## Appendix: Inferring remote Fröhlich coupling from interface-phonon data

### Model and problem

Silicon fills $z>0$ and a one-mode model gate oxide fills $z<0$. An electron sits in the silicon at depth $z$. Retardation and screening by other carriers are omitted. All permittivities are relative except $\epsilon_{\rm vac}$, and $e>0$. Silicon has the frequency-independent value $\epsilon_s=$ 11.7 (300 K, compiled value, Ioffe Institute). The oxide has

$$\epsilon_{\rm ox}(\omega)=\epsilon_\infty+\frac{(\epsilon_0-\epsilon_\infty)\,\omega_{\rm TO}^2}{\omega_{\rm TO}^2-\omega^2},\qquad \epsilon_0>\epsilon_\infty .$$

The following data, made for this exercise and rounded, represent a lattice-dynamics calculation of the coupling $G(q)=A|M(q)|^2$, where $A$ is the interface area.

| Quantity | Value | Standard error |
|---|---:|---:|
| $G_1$ at $q_1=$ 0.2 nm⁻¹ | 9210 meV² nm² | 1 % |
| $G_2$ at $q_2=$ 0.8 nm⁻¹ | 381 meV² nm² | 1 % |
| $E_S=\hbar\omega_{\rm SO}$ | 58.70 meV | 0.02 meV |
| $E_T=\hbar\omega_{\rm TO}$ | 56.00 meV | 0.02 meV |

The errors are independent; $q_1$, $q_2$ and $\epsilon_s$ are held fixed. Find $z$, $\epsilon_\infty$ and $\epsilon_0$.

### Coupling

Continuity of the potential and of the normal displacement at the interface gives the electron's reaction energy

$$W=\sum_{\mathbf q}\frac{e^2}{4\epsilon_{\rm vac}\epsilon_sAq}\,\frac{\epsilon_s-\epsilon_{\rm ox}}{\epsilon_s+\epsilon_{\rm ox}}\,e^{-2qz}.$$

The response has one pole, at $\epsilon_s+\epsilon_{\rm ox}(\omega_{\rm SO})=0$, so one oscillator per $\mathbf q$ carries the lattice response:

$$\rho\equiv\frac{\omega_{\rm SO}^2}{\omega_{\rm TO}^2}=\frac{\epsilon_s+\epsilon_0}{\epsilon_s+\epsilon_\infty}.$$

For the interaction $\sum_{\mathbf q}M_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}(a_{\mathbf q}+a^\dagger_{-\mathbf q})$, a fixed electron lowers the energy of each oscillator by $|M|^2/\hbar\omega_{\rm SO}$. Equating this to the decrease in $W$ when $\epsilon_{\rm ox}$ changes from $\epsilon_\infty$ to $\epsilon_0$ yields

$$|M(q)|^2=\frac{e^2\hbar\omega_{\rm SO}}{2\epsilon_{\rm vac}Aq}\,D\,e^{-2qz},\qquad D=\frac1{\epsilon_s+\epsilon_\infty}-\frac1{\epsilon_s+\epsilon_0}.$$

### Inversion

The ratio of the two couplings gives the depth, and extrapolation to $q=0$ gives the strength:

$$z=\frac{\ln(q_1G_1/q_2G_2)}{2(q_2-q_1)},\qquad B=q_1G_1e^{2q_1z},\qquad D=\frac{2\epsilon_{\rm vac}B}{e^2E_S}.$$

Combining $D$ with $\rho=(E_S/E_T)^2$ separates the permittivities:

$$\epsilon_s+\epsilon_\infty=\frac{1-1/\rho}{D},\qquad \epsilon_s+\epsilon_0=\frac{\rho-1}{D}.$$

The data give $\rho=$ 1.099 and $D=$ 0.00632.

### Errors

To first order,

$$\sigma_z=\frac{u}{\sqrt2\,(q_2-q_1)},\qquad \frac{\sigma_B}{B}=u\,\frac{\sqrt{q_1^2+q_2^2}}{q_2-q_1},$$

where $u$ is the relative error of each $G$. Each permittivity combination has the form $Y=f(\rho)/D$. With $p=d\ln f/d\ln\rho$, and since $1/D\propto E_S/B$,

$$\left(\frac{\sigma_Y}{Y}\right)^2=\left(\frac{\sigma_B}{B}\right)^2+(2p+1)^2\left(\frac{\sigma_{E_S}}{E_S}\right)^2+4p^2\left(\frac{\sigma_{E_T}}{E_T}\right)^2.$$

| $Y$ | $p$ |
|---|---|
| $\epsilon_s+\epsilon_\infty$ | $1/(\rho-1)$ |
| $\epsilon_s+\epsilon_0$ | $\rho/(\rho-1)$ |
| $\epsilon_0-\epsilon_\infty$ | $(\rho+1)/(\rho-1)$ |

A small splitting $\rho-1$ therefore amplifies the frequency errors. The inferred model parameters are

- $z=$ 1.499 ± 0.012 nm
- $\epsilon_\infty=$ 2.53 ± 0.24
- $\epsilon_0=$ 3.93 ± 0.28

The two permittivities share their data, so their errors are correlated. Propagated as a whole, the difference is $\epsilon_0-\epsilon_\infty=$ 1.405 ± 0.036, with a smaller absolute error than either permittivity.

The curve for the difference $\epsilon_0-\epsilon_\infty$ stays well below those for the two permittivities as the common standard error of $E_S$ and $E_T$ grows. All three absolute errors are plotted with the central values of the data and the 1 % error of each $G$ held fixed; the vertical line marks the 0.02 meV of the data. At the left edge only the coupling errors remain, and they still limit each permittivity far more than the difference.

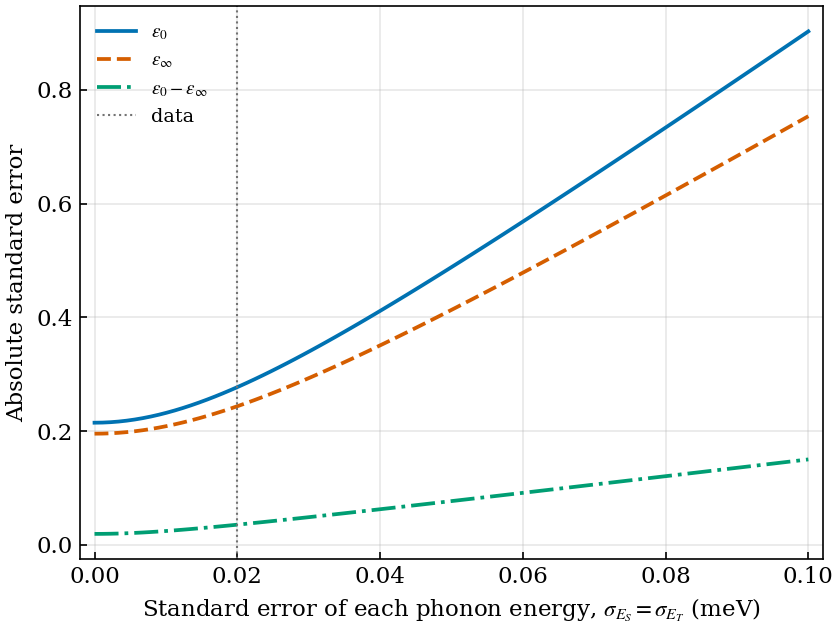

